Student: The claim is that frictional heating makes the polishing rate rise faster than linearly with pressure when EΔT/(RT²) exceeds 1. That formula contains a single surface temperature, but a flash comes and goes. Where did we assume that the temperature is steady?

Lecturer: Let us rebuild the law and mark the place. Take a model copper surface on which a reacted film covers a fraction φ. Bare metal reacts with the rate constant k = A exp[−E/(RT)]. Here R is the gas constant, T is the absolute surface temperature, and the prefactor A and activation energy E are constants. The pad wipes the film away with a rate constant m, which is independent of time and temperature and, at fixed sliding speed, proportional to the pressure p. Then

dφ/dt = k(1 − φ) − mφ.

Wiping a patch removes a fixed thickness h of metal, so the removal rate is r = hmφ. With k constant in time, the steady coverage is k/(k + m), and we get the series law

r = 1/(Rc + Rm), with Rc = 1/(hk) and Rm = 1/(hm).

When the chemical resistance Rc tends to zero, the mechanical resistance Rm gives Preston's law, r ∝ p. Your assumption entered with the words "k constant in time".

Student: And how does the criterion follow from that?

Lecturer: Put T = T₀ + ΔT, with the base temperature T₀ fixed and the frictional rise ΔT proportional to p. Write D for the operator p d/dp at fixed speed, and define

θ = D ln k = EΔT/(RT²), w = Rc/(Rc + Rm).

Since D ln Rc = −θ and D ln Rm = −1, the local pressure exponent is

n = D ln r = (Rm + θRc)/(Rc + Rm) = 1 + w(θ − 1).

With both resistances positive and finite, w lies between 0 and 1. Removal is therefore super-Preston, n > 1, if and only if θ > 1.

Our setting has ΔT = 10 K and E = 50 kJ/mol. With an assumed T₀ = 300 K we find θ = 0.626, and with an assumed chemical share w = 0.5 we find n = 0.813. These numbers and all that follow belong to the model.

Student: Now let the temperature flicker. Then k depends on time and there is no steady coverage. Why should any series law survive?

Lecturer: Let the instantaneous rise be δ(t) = ΔT[1 + y(t)] ≥ 0, where y has period τ, mean zero and variance s². From here on ΔT is the mean rise and T the mean temperature, and θ and w keep their values for a steady surface at T. Assume that y(t) does not depend on pressure, so that the whole temperature wave scales with p.

The coverage equation is linear with a positive decay rate k + m, so φ settles into a periodic state. Averaging over a period, denoted ⟨ ⟩, then gives

⟨k(1 − φ)⟩ = m⟨φ⟩.

Within a period φ changes by at most (kmax + m)τ, where kmax is the largest value of k. We take the limit of fast flashes, (kmax + m)τ → 0. Then φ comes out of the averages, φ = ⟨k⟩/(⟨k⟩ + m), and the series law holds with ⟨k⟩ in place of k. Writing G = ⟨k⟩/k(T), we have

n = 1 + W(Θ − 1), with Θ = D ln⟨k⟩ and W = w/[w + (1 − w)G].

The criterion becomes Θ > 1.

Student: But the hot and cold excursions average to zero. Shouldn't they cancel in ⟨k⟩?

Lecturer: They cancel in the linear term. Put u = ΔT/T, so that the instantaneous temperature is T(1 + uy). Then

k/k(T) = exp[θy/(1 + uy)] = 1 + θy + gy² + O(y³),

g = θ(θ − 2u)/2.

The part θ²/2 of g comes from the curvature of the exponential, and the part −θu from the curvature of the reciprocal temperature. Averaging removes θy and leaves

G = 1 + gs² + O(s³),

where the order symbol refers to shrinking the amplitude of a bounded wave at fixed shape.

Student: So k is multiplied by a factor. A constant factor drops out of a logarithmic derivative, and the criterion is unchanged.

Lecturer: The factor is not constant, because g depends on pressure through θ and u. Their definitions give Du = u(1 − u) and Dθ = θ(1 − 2u). Call the derivative of g by the name c:

c = Dg = (θ − u)Dθ − θDu = θ[θ(1 − 2u) − u(2 − 3u)].

Since ln⟨k⟩ = ln k(T) + gs² + O(s³), the first correction is

Θ = θ + cs² + O(s³).

The chemical share changes as well, to W = w − w(1 − w)gs² + O(s³). Inserting both into the exponent gives

n = 1 + w(θ − 1) + w[c + (1 − w)(1 − θ)g]s² + O(s³).

The term in c changes the heating number that must exceed 1. The term in g redistributes the resistance between the two steps; because W stays positive, that redistribution cannot change the sign of n − 1.

Student: How large is the correction for our copper surface?

Lecturer: Here u = 0.0323, g = 0.176 and c = 0.328, so a weak flicker raises Θ. Assume a two-level wave, y = +s and y = −s for equal times, with s = 0.5. The rise then alternates between 5 K and 15 K. The correction is cs² = 0.0820, which is 13 percent of θ. It brings Θ to 0.708 and moves n from 0.813 to 0.858.

Student: With that amplitude I don't trust an expansion in s.

Lecturer: Then check it against the unexpanded expression. Differentiating under the average gives

Θ = ⟨kϑ⟩/⟨k⟩, with ϑ = Eδ/[R(T₀ + δ)²].

So Θ is the mean of the instantaneous heating number ϑ, weighted by the rate constant, and the hot intervals count more than the cold ones. For two levels each average has two terms. They give Θ = 0.705 and n = 0.856. The first correction overstates the change in Θ by 3.5 percent of that change, and both calculations leave n below 1.

Student: Then the assumption is harmless. The verdict is the same with it and without it.

Lecturer: For this wave at this mean rise it is the same, but the threshold has moved. For steady heating, θ = 1 is a quadratic equation in ΔT. With B = E/R > 4T₀, its lower root is

ΔT* = B/2 − T₀ − √(B²/4 − BT₀) = 16.7 K.

For our two-level wave, the unexpanded Θ reaches 1 at a mean rise of 14.1 K.

A sharper wave reverses the verdict at the original mean rise. Let δ = ΔT/f for a fraction f of each period, and δ = 0 for the rest. With q = k(T₀ + ΔT/f)/k(T₀), and ϑ evaluated during the flash,

Θ = fqϑ/(fq + 1 − f).

At a mean rise of 10 K this equals 1 for f = 0.441, when the flashes reach 22.7 K. For an assumed f = 0.25 they reach 40 K, and we get Θ = 1.62 and n = 1.22. That is super-Preston removal at a mean temperature for which the steady criterion predicts n < 1.

The mean rise ΔT varies along the horizontal axis of the plot, which shows Θ at fixed E = 50 kJ/mol and T₀ = 300 K for steady heating, for the two-level wave with s = 0.5, and for the flashes with f = 0.25. Removal is super-Preston where a curve lies above 1: steady heating gets there at 16.7 K, the two-level wave at 14.1 K, and the flashes well before 10 K. For the two-level wave, the approximation θ + cs² stays close to the unexpanded result over the whole range.

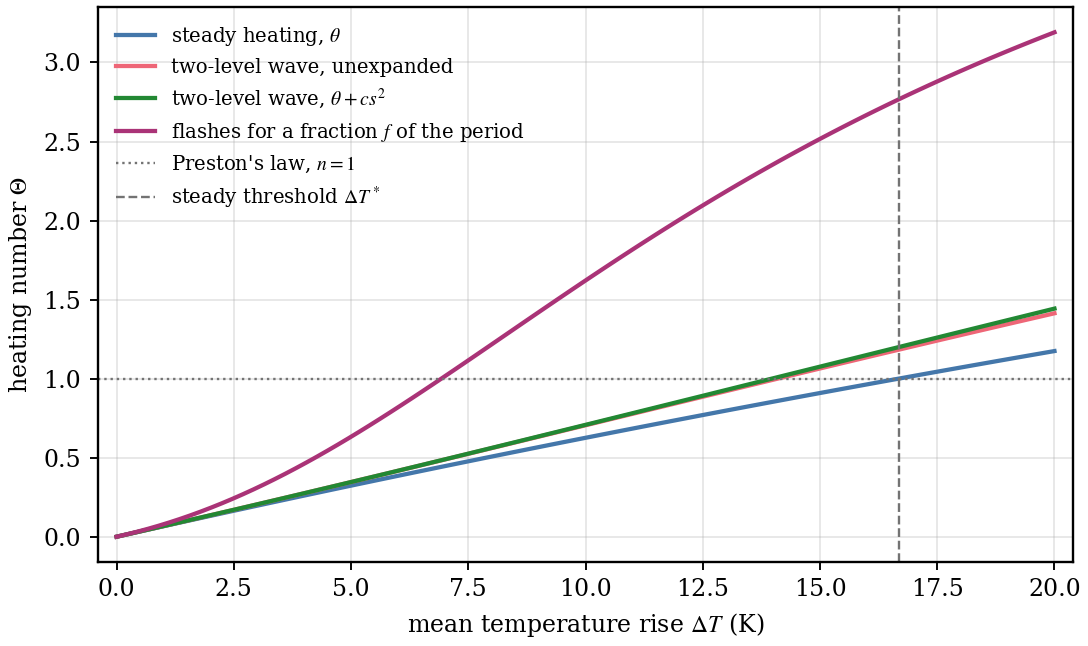

Student: You have read the 10 K as a mean throughout. What if it is the peak of the flash?

Lecturer: Then the weighted mean settles the question, because it cannot exceed the largest ϑ. The derivative

dϑ/dδ = E(T₀ − δ)/[R(T₀ + δ)³]

is positive for δ < T₀, so the largest ϑ occurs at the peak. A peak of 10 K gives Θ ≤ 0.626, hence n < 1, whatever the shape of the wave. By the same bound, fast flashes that scale with pressure must peak above ΔT* = 16.7 K to make this model super-Preston.